# Free-surface relief of lateral composition modulation: limits and scaling

## 1. Model and conventions

- Depth $z$ runs into the solid from a flat, traction-free surface. Film: $0<z<h$. Substrate: $z>h$, unbounded in depth.
- Film and substrate are isotropic, linear elastic and coherent, with equal Young's modulus $E$ and Poisson's ratio $\nu$, $0\le\nu\le 1/2$.
- The film has an isotropic stress-free strain $e(x)=e_0\cos qx$, uniform through $h$. Its mean misfit is zero. The substrate has none.
- Wavelength $\lambda=2\pi/q$. The displacement along $y$ is zero.
- $W$ is the elastic energy per area, averaged over $x$.

Scaled variables: $s=qh$, $\zeta=qz$.

## 2. Dimensional analysis

$W$ depends on $E,\nu,e_0,h,q$. The dimensionless groups are $W/(Eh)$, $e_0$, $\nu$ and $qh$. Stress is linear in $e_0$, so the energy is quadratic:

$$W=E\,e_0^2\,h\,\Psi(\nu,qh).$$

$E$ and $e_0$ therefore set the scale of $W$ and bring no crossover. All structure lies in $\nu$ and $qh$.

## 3. The scaling function

**Without the surface.** Let the same layer lie in an infinite solid and put $u_i=\partial_i\varphi$. Equilibrium and Hooke's law give

$$\nabla^2\varphi=\frac{1+\nu}{1-\nu}\,e,\qquad \sigma_{ij}=\frac{E}{1+\nu}\left(\partial_i\partial_j\varphi-\delta_{ij}\nabla^2\varphi\right).$$

The trace in the film is $\sigma_{kk}=-2Ee/(1-\nu)$. The in-plane stresses follow from an Airy function $\chi$, with $\sigma_{xx}=\partial_z^2\chi$, $\sigma_{zz}=\partial_x^2\chi$, $\sigma_{xz}=-\partial_x\partial_z\chi$:

$$\chi_0=\frac{Ee_0}{2(1-\nu)q^2}\,B(\zeta)\cos qx,\qquad B(\zeta)=\int_0^{s}e^{-|\zeta-t|}\,dt .$$

In the film $B=2-e^{-\zeta}-e^{-(s-\zeta)}$; in the substrate $B=(e^{s}-1)e^{-\zeta}$.

**With the surface.** Zero traction requires $\chi=\partial_z\chi=0$ at $z=0$. There $B=B'=b$, with $b=1-e^{-s}$. The decaying biharmonic function that cancels both is

$$\chi_1=-\frac{Ee_0}{2(1-\nu)q^2}\,b\,(1+2\zeta)e^{-\zeta}\cos qx .$$

In plane strain its stress trace is $(1+\nu)\nabla^2\chi_1$, hence

$$\sigma_{kk}=\frac{2Ee_0}{1-\nu}\left[-1+(1+\nu)\,b\,e^{-\zeta}\right]\cos qx\quad\text{in the film.}$$

**Energy.** The stored energy is half the integral of stress times elastic strain, the latter being total strain minus $e\,\delta_{ij}$. The stress is in equilibrium without applied traction, so its work on the total strain integrates to zero. What remains is

$$W=-\frac12\int_0^h\langle\sigma_{kk}\,e\rangle\,dz .$$

With $\langle\cos^2qx\rangle=1/2$,

$$\boxed{W=A\left[h-\frac{(1+\nu)(1-e^{-qh})^2}{q}\right],\qquad A=\frac{E e_0^2}{2(1-\nu)}}$$

The unrelieved energy is $Ah$. The relief is $\Delta W=Ah-W$, and the fractional relief is

$$\rho=\frac{\Delta W}{Ah}=(1+\nu)\,g(s),\qquad g(s)=\frac{(1-e^{-s})^2}{s}.$$

## 4. Small $qh$: thin film or long wave

Expand the exponential:

$$g=s-s^2+\tfrac{7}{12}s^3+O(s^4).$$

Therefore

$$W=Ah\left[1-(1+\nu)qh+(1+\nu)(qh)^2+\dots\right],\qquad \Delta W\simeq A(1+\nu)\,q\,h^2 .$$

- The film stores the unrelieved energy to leading order.
- Relief energy scales as $h^2$ at fixed $q$ and as $q$ at fixed $h$.
- Fractional relief scales as $h/\lambda$: $\rho\simeq 2\pi(1+\nu)h/\lambda$.

**Bound on the error.** For $s>0$, $s-s^2/2<1-e^{-s}<s$. Squaring for $s\le1$ gives $s-s^2<g<s$. For $s>1$ the lower bound is negative and still holds. The linear law thus overstates $\rho$, by less than the fraction $qh$ of the linear value.

**Layer by layer.** Let $h=Nd$, with monolayer height $d$. In leading order the $N$th monolayer adds

$$\Delta W_N-\Delta W_{N-1}\simeq A(1+\nu)q\,d^2(2N-1).$$

The third monolayer adds five times the relief of the first.

## 5. Large $qh$: thick film or short wave

The expansion in $e^{-s}$ terminates:

$$\Delta W=\frac{A(1+\nu)}{q}\left(1-2e^{-qh}+e^{-2qh}\right).$$

- At fixed $q$, relief saturates at $A(1+\nu)/q$. The leading correction is the fraction $-2e^{-qh}$.
- The saturated relief equals the unrelieved energy of a layer of thickness $(1+\nu)/q$.
- At fixed $h$, $\Delta W\propto1/q$, and $W$ returns to $Ah$ as $q\to\infty$.

| Varied quantity | Small $qh$ | Large $qh$ |
|---|---|---|
| $h$, fixed $q$ | $\Delta W\propto h^2$ | $\Delta W$ constant |
| $q$, fixed $h$ | $\Delta W\propto q$ | $\Delta W\propto q^{-1}$ |
| $\rho$ | $(1+\nu)qh$ | $(1+\nu)/(qh)$ |

## 6. Crossovers in $qh$

**Asymptotes.** The two leading forms of $\rho$ meet at $qh=1$. There $g=(1-e^{-1})^2=$ 0.400, while either asymptote gives 1.

**Greatest fractional relief.** Differentiate:

$$g'(s)=\frac{(1-e^{-s})e^{-s}}{s^2}\left(1+2s-e^{s}\right).$$

The last bracket is concave, vanishes at $s=0$ and starts with slope $+1$. It has one positive zero, where it turns negative. Hence the maximum satisfies

$$e^{s_*}=1+2s_*,\qquad g(s_*)=\frac{4s_*}{(1+2s_*)^2}.$$

The root is $s_*=$ 1.256, with $g(s_*)=$ 0.4073. At fixed $h$ and $e_0$ this is also the minimum of $W$ over $q$. The corresponding wavelength is $\lambda_*=2\pi h/s_*$, or 5.00 times $h$.

$qh$ is varied in the plot of the scaled fractional relief $\rho/(1+\nu)=g$, which is the same for every $\nu$, together with its two leading forms. The full result approaches one form at each end and stays below both. Its broad maximum at $s_*$ lies slightly above the crossing of the asymptotes at $qh=1$.

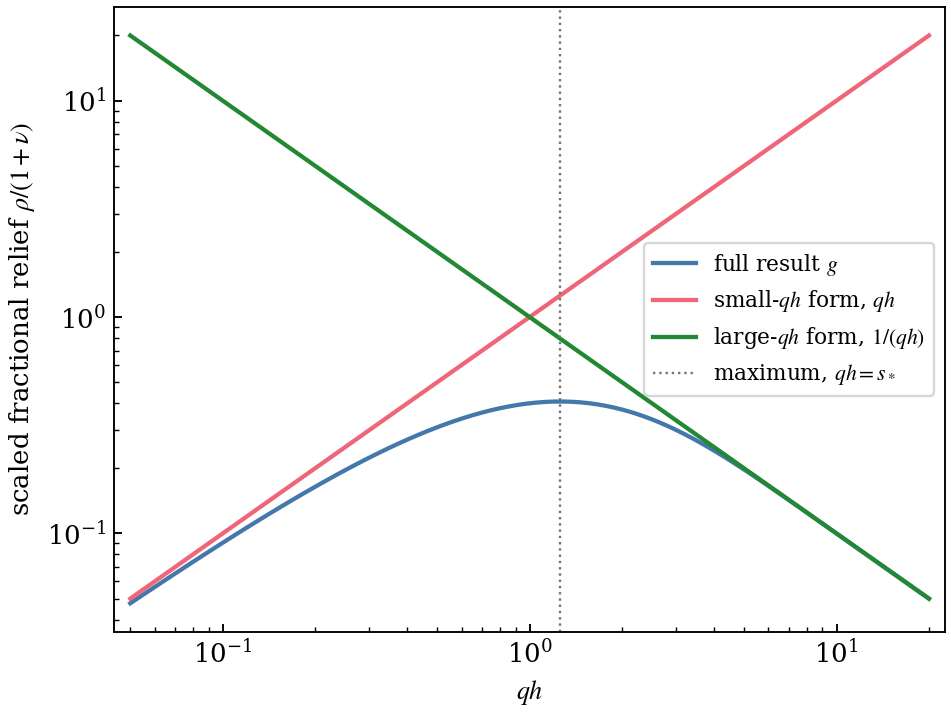

**Cheapest added thickness.** At fixed $q$ and $e_0$,

$$\frac{dW}{dh}=A\left[1-2(1+\nu)e^{-s}(1-e^{-s})\right].$$

Its limits are

$$\frac1A\frac{dW}{dh}=\begin{cases}1-2(1+\nu)s+3(1+\nu)s^2+\dots & s\to0,\\ 1-2(1+\nu)e^{-s}+\dots & s\to\infty.\end{cases}$$

The product $e^{-s}(1-e^{-s})$ is greatest at $e^{-s}=1/2$. The minimum lies at $qh=\ln2$ and equals $A(1-\nu)/2=Ee_0^2/4$, independent of $\nu$. It is positive, so $W$ rises with $h$ throughout.

## 7. Poisson's ratio at fixed $E$

Separate the dependence on $\nu$:

$$\frac{2W}{Ee_0^2h}=g+\frac{1-2g}{1-\nu}.$$

Since $g\le g(s_*)<1/2$, $W$ rises with $\nu$. The fraction $\rho$ rises too, as $1+\nu$: the unrelieved energy grows faster than the relief can offset.

- Small $\nu$: $\;2W/(Ee_0^2h)=(1-g)+(1-2g)\nu+O(\nu^2)$.
- Near incompressibility, $\delta=1/2-\nu$: $\;2W/(Ee_0^2h)=(2-3g)-4(1-2g)\delta+O(\delta^2)$.

The two linear forms cross at $\nu=1/3$ for every $qh$.

At $\nu=1/2$ the greatest fractional relief is $\tfrac32g(s_*)=$ 0.611. This bounds $\rho$ over the stated range of $\nu$.

## 8. Few-monolayer GaInAs-type model film

Write $e_0=\eta c$, where $c$ is the amplitude of the indium fraction and $\eta$ the misfit per unit fraction. Then $W\propto\eta^2c^2$ at fixed geometry.

Assumed parameters of the model:

- $E=$ 80 GPa, $\nu=$ 0.3
- $\eta=$ 0.07
- $d=$ 0.3 nm

Chosen conditions: $c=$ 0.1 and $\lambda=$ 150 nm. The film is treated as a continuum of thickness $Nd$. These inputs give $e_0=$ 0.00700 and $A=$ 2.80 × 10⁶ J/m³.

| $N$ | $h$ (nm) | $qh$ | linear $\rho$ | full $\rho$ | $W$ (J/m²) | $\Delta W$ (J/m²) |
|---|---|---|---|---|---|---|
| 2 | 0.600 | 0.0251 | 0.0327 | 0.0319 | 0.00163 | 5.35 × 10⁻⁵ |
| 3 | 0.900 | 0.0377 | 0.0490 | 0.0472 | 0.00240 | 1.19 × 10⁻⁴ |
| 5 | 1.50 | 0.0628 | 0.0817 | 0.0767 | 0.00388 | 3.22 × 10⁻⁴ |

The full $\rho$ lies below the linear one in each row, as the bound of section 4 requires.

**Reach of the linear law.** The ratio of full to linear relief is

$$\frac{g}{s}=\left(\int_0^1e^{-st}\,dt\right)^2,$$

which falls steadily with $s$. Allow a shortfall of 0.1 from 1. The limit is then $qh=$ 0.106. For $N=$ 3 the wavelength must exceed 53.2 nm. All three rows of the table meet the criterion.

**Crossovers for $N=$ 3.** Hold $h$ and vary $\lambda$:

- asymptotes cross at $\lambda=2\pi h=$ 5.65 nm;
- greatest fractional relief at $\lambda_*=$ 4.50 nm, where $\rho=$ 0.529.

**Crossovers at the chosen wavelength.** Hold $\lambda$ and vary $h$:

- cheapest added thickness at $h=\ln2/q=$ 16.5 nm;
- asymptotes cross at $h=1/q=$ 23.9 nm;
- greatest fractional relief at $h=s_*/q=$ 30.0 nm.

**Choice between two wavelengths.** At equal $h$ and $c$, the thin limit gives

$$W(q_1)-W(q_2)\simeq A(1+\nu)h^2(q_2-q_1).$$

The shorter wave has the lower elastic energy. For $N=$ 3, compare 150 nm with 75 nm: the linear law gives a difference of 1.24 × 10⁻⁴ J/m², the full expression 1.10 × 10⁻⁴ J/m². By section 6, this elastic preference for shorter waves persists down to $\lambda_*$ and reverses below it.

## 9. Summary of scaling

$$W\simeq\frac{E\eta^2c^2h}{2(1-\nu)}\left[1-(1+\nu)\frac{2\pi h}{\lambda}\right],\qquad h\ll\frac{\lambda}{2\pi}.$$

In this limit the elastic cost of modulation is proportional to thickness. The surface lowers it by a fraction proportional to $h/\lambda$, and that fraction carries the wavelength dependence in leading order.